Analytic gradient of truncated CI and the Z-vector equation

1. On what is being differentiated.
Atomic units are used, the nuclei are clamped, and orbitals and coefficients are real. The Hamiltonian, a finite linearly independent basis and a closed-shell Hartree–Fock (HF) solution depend smoothly on a parameter x, such as a nuclear coordinate or a field strength. Derivatives are taken at x = 0. Indices i, j label occupied orbitals, a, b virtual ones, and p, q, r, s, u either kind; Σ runs over repeated indices.

The configuration interaction (CI) space holds all singlet configurations of the chosen excitation ranks, with no orbital frozen. The state Ψ is a normalised eigenvector in this space, with the nondegenerate energy

E = Σ γ_pq h_pq + ½ Σ Γ_pqrs (pq|rs) + V_N.  (1)

Here h_pq are the one-electron integrals, (pq|rs) is the repulsion between the orbital products φ_pφ_q and φ_rφ_s, and V_N is the energy of the nuclei. With the spin-summed excitation operators Ê_pq, the densities are γ_pq = ⟨Ê_pq⟩ and Γ_pqrs = ⟨Ê_pq Ê_rs − δ_qr Ê_ps⟩. We average Γ over the eight index permutations that preserve (pq|rs), which leaves E unchanged.

2. On "the CI coefficients drop out".
From Hc = Ec and cᵀc = 1,

dE/dx = cᵀ(dH/dx)c + 2E cᵀ(dc/dx) = cᵀ(dH/dx)c,

because the norm is constant. So γ and Γ may be held fixed in (1). The integrals still change, through the operators, the basis functions and the orbital coefficients.

3. On how the orbitals follow x.
Let C(0) be the orbital coefficients at x = 0, and S(x) the overlap matrix of the orbitals formed with C(0) from the basis at x. Orthonormal orbitals are then given by

C(x) = C(0) S(x)^(−1/2) exp κ(x),  κᵀ = −κ,  κ(0) = 0.

Rotations among the occupied orbitals, or among the virtual ones, map the CI space onto itself and leave E unchanged. It therefore suffices to keep the elements κ_ai = −κ_ia. To first order,

φ_p → φ_p + Σ φ_q T_qp,  T = x(κˣ − ½Sˣ).  (2)

A superscript x denotes a derivative; on an integral it is taken with the coefficients fixed at C(0).

4. On where the overlap term comes from.
Insert (2) into (1). By the symmetry of the densities, the two indices of h contribute equally, as do the four indices of (pq|rs). Hence

δE = 2 Σ T_qp G_qp,  G_qp = Σ h_qr γ_pr + Σ (qr|su) Γ_prsu.  (3)

Separating the two parts of T and adding the derivatives of the integrals gives

dE/dx = E⁽ˣ⁾ + Σ X_ai κˣ_ai,  (4)

E⁽ˣ⁾ = Σ γ_pq hˣ_pq + ½ Σ Γ_pqrs (pq|rs)ˣ − Σ G_pq Sˣ_pq + V_Nˣ,  (5)

X_ai = ∂E/∂κ_ai = 2(G_ai − G_ia).

The term in Sˣ keeps the orbitals orthonormal. The last term of (4) is the orbital response.

5. On "CI is not stationary in the orbitals".
A small rotation κ_ai changes Ψ by κ_ai(Ê_ai − Ê_ia)Ψ. Let Q project onto the configurations omitted from the CI space, so that the CI equations read ĤΨ = EΨ + QĤΨ. The antisymmetric operator Ê_ai − Ê_ia has zero expectation value, so the part EΨ contributes nothing:

X_ai = 2⟨Ψ|Ĥ Q (Ê_ai − Ê_ia)|Ψ⟩.  (6)

Thus X measures the coupling of Ψ to omitted configurations one excitation rank away. In full CI, Q = 0 and X vanishes. If the orbitals are instead optimised for this state in this same CI space, as a multiconfiguration self-consistent field (MCSCF), the orbital gradient vanishes by construction. In both cases the response term disappears.

6. On what fixes κˣ.
The HF orbitals obey the Brillouin condition f_ai = 0 at every x, where

f_pq = h_pq + Σ_j [2(pq|jj) − (pj|jq)].

Rotating the outer indices of f_ai changes it by Σ f_ab κ_bi − Σ κ_aj f_ji. Rotating the summed orbital j adds Σ [4(ai|bj) − (ab|ij) − (aj|bi)] κ_bj. Together these give ∂f_ai/∂κ_bj = (A + B)_ai,bj, with

A_ai,bj = δ_ij f_ab − δ_ab f_ij + 2(ai|bj) − (ab|ij),
B_ai,bj = 2(ai|bj) − (aj|bi).

Let yˣ_ai be the derivative of f_ai at κ = 0, including the effect of S^(−1/2). Then df_ai/dx = 0 becomes the coupled-perturbed HF equation

(A + B) κˣ = −yˣ.  (7)

The matrix A + B is symmetric, and we take it to be nonsingular.

7. On why one equation serves all perturbations.
Equation (7) has a new right-hand side for each x, but (4) needs just the scalar Xᵀκˣ. Define z by the Z-vector equation

(A + B) z = −X.  (8)

By the symmetry of A + B,

Xᵀκˣ = −zᵀ(A + B)κˣ = zᵀyˣ.

Neither A + B nor X contains a derivative with respect to x. One solution of (8) for the state Ψ therefore serves every perturbation.

8. On "relaxed densities".
The scalar zᵀyˣ is the derivative of Σ z_ai f_ai at fixed z and κ = 0. Define a symmetric matrix Z by Z_ai = Z_ia = ½z_ai, and the HF density D by D_ij = 2δ_ij, all other elements being zero. Then

Σ z_ai f_ai = Σ Z_pq h_pq + ½ Σ (2Z_pq D_rs − Z_pr D_qs)(pq|rs).

This has the form of (1), so its derivative has the form of (5), and the two can be merged. Put

γ̃_pq = γ_pq + Z_pq,  Γ̃_pqrs = Γ_pqrs + 2Z_pq D_rs − Z_pr D_qs,

average Γ̃ as before, and let W be the matrix G of (3) built from γ̃ and Γ̃. The gradient is

dE/dx = Σ γ̃_pq hˣ_pq + ½ Σ Γ̃_pqrs (pq|rs)ˣ − Σ W_pq Sˣ_pq + V_Nˣ.  (9)

No derivative of a CI coefficient or an orbital coefficient remains.

9. On the two dipole moments.
Let x be a uniform field F along a chosen axis, with a basis independent of F. Then S and (pq|rs) are constant, h changes by −Fd, and V_N changes by −Fμ_N. Here d is the matrix of minus the electron coordinate along the axis, and μ_N is the nuclear dipole. Equation (9) gives

μ = −dE/dF = ⟨μ⟩ + Σ z_ai d_ai,  ⟨μ⟩ = μ_N + Σ γ_pq d_pq.  (10)

Energy derivative and expectation value agree precisely when Σ z_ai d_ai = 0. Full CI is sufficient for agreement, as are MCSCF orbitals optimised for the same state in the same CI space, but so is a z orthogonal to d.

In CI with single excitations (CIS), Ψ = Σ c_ai Ê_ai|HF⟩/√2. Since Ê_ai raises the excitation rank, γ_ai = 0. The whole occupied–virtual block of γ̃ then comes from z.

10. On a model of H₂O that can be followed by hand.
Take four electrons in three orthonormal orbitals: an oxygen lone pair n, odd under reflection in the molecular plane; an oxygen orbital χ_O along the twofold axis; and the symmetric combination χ_H of two hydrogen orbitals. All parameters are assumed, and the results belong to this model.

The axial coordinate is diagonal, with value 0 for n and χ_O and R = 1.1 bohr for χ_H. Core charges +3 and +1 sit at 0 and R. With N_H electrons in χ_H, the dipole is R(1 − N_H).

The diagonal elements of h are 0 on oxygen and Δ = 0.7 hartree for χ_H. The element between χ_O and χ_H is −β, with β = 0.2 hartree. Products of different model orbitals are set to zero in the repulsion integrals. Two electrons repel with U = 0.6 hartree on the same site (oxygen or the hydrogen pair) and U′ = 0.4 hartree on different sites. Write w = U − U′.

The occupied orbitals are n and i = cos θ χ_O + sin θ χ_H. The virtual orbital is a = −sin θ χ_O + cos θ χ_H, so a change of θ is the rotation κ_ai. The integrals are

h_ai = ½Δ sin 2θ − β cos 2θ,
(ai|ii) = −½w sin 2θ cos 2θ,
(ai|nn) = −½w sin 2θ.

The Brillouin condition, with f_ai = h_ai + (ai|ii) + 2(ai|nn), reads

f_ai = ½(Δ − 2w − w cos 2θ) sin 2θ − β cos 2θ = 0.  (11)

Differentiating f_ai with respect to θ and eliminating Δ by (11) gives

(A + B)_ai,ai = 2β/sin 2θ + w sin² 2θ.

The odd singlets have one electron in n and one hole in the pair χ_O, χ_H. The total repulsion is 6U − wN_H(4 − N_H). A hole in χ_H therefore has energy E₀ = Δ + 6U − 3w, and a hole in χ_O has energy E₀ + Δ − w. With phases chosen to make their coupling −β, the CIS state n → a, whose hole is in a, has amplitudes (cos θ, sin θ). Its energy is

E(θ) = E₀ + (Δ − w) sin²θ − β sin 2θ.  (12)

Differentiating and using (11),

X_ai = w sin 2θ (1 + cos 2θ).

As (6) requires, this is twice the coupling to the omitted double excitation, which has its hole in i and amplitudes (−sin θ, cos θ). The rotation of n into a is odd under the reflection, so it has X_an = 0 and decouples in (8). Hence z_ai = −X_ai/(A + B)_ai,ai. With ⟨N_H⟩ = 1 + sin²θ and d_ai = −½R sin 2θ, equation (10) becomes

μ = −R sin²θ + R w sin³ 2θ (1 + cos 2θ)/[2(2β + w sin³ 2θ)].

11. On the numbers.
Equation (11) gives θ = 0.546 rad. Then X_ai = 0.259 hartree, (A + B)_ai,ai = 0.608 hartree and z_ai = −0.426. The excited-state dipole, counted positive from oxygen towards the hydrogens, is made up as follows:

CIS expectation value: -0.753 D
Orbital response: 0.529 D
CIS energy derivative: -0.225 D

As a check without z, replace Δ by Δ + FR, solve (11) again, and add the core term −FR to (12). A central difference with F = ±0.0001 atomic units gives -0.225 D.

Full CI for this state is the lower eigenvalue of the two-configuration problem. It is the minimum of (12) over θ, reached at tan 2θ* = 2β/(Δ − w). There the orbital gradient vanishes, and both definitions give −R sin²θ* = -0.306 D. In this model the orbital response cancels 70 % of the CIS expectation value and brings the dipole closer to the full-CI result.

The orbital response in (10) is the gap between the two CIS dipoles, plotted here with the full-CI dipole against U at fixed U′ = 0.4 hartree, Δ = 0.7 hartree, β = 0.2 hartree and R = 1.1 bohr. At U = U′, where w = 0, the orbital gradient X_ai vanishes and all three agree. As U grows, the expectation value departs from full CI at once, while the energy derivative stays closer over the range shown, overcorrecting at small w and undercorrecting at larger w.

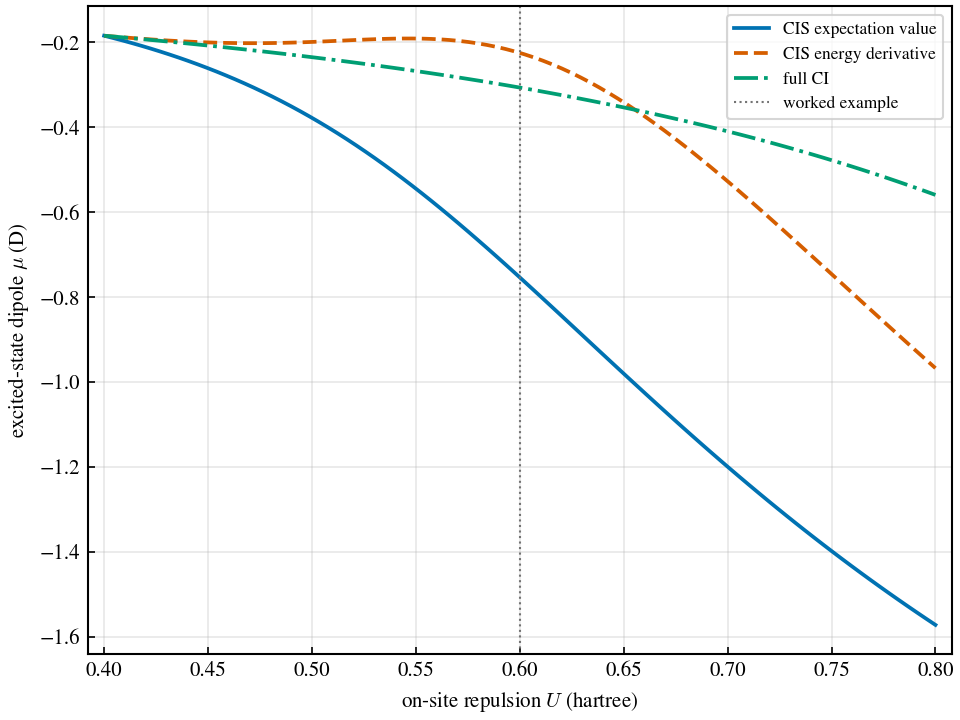

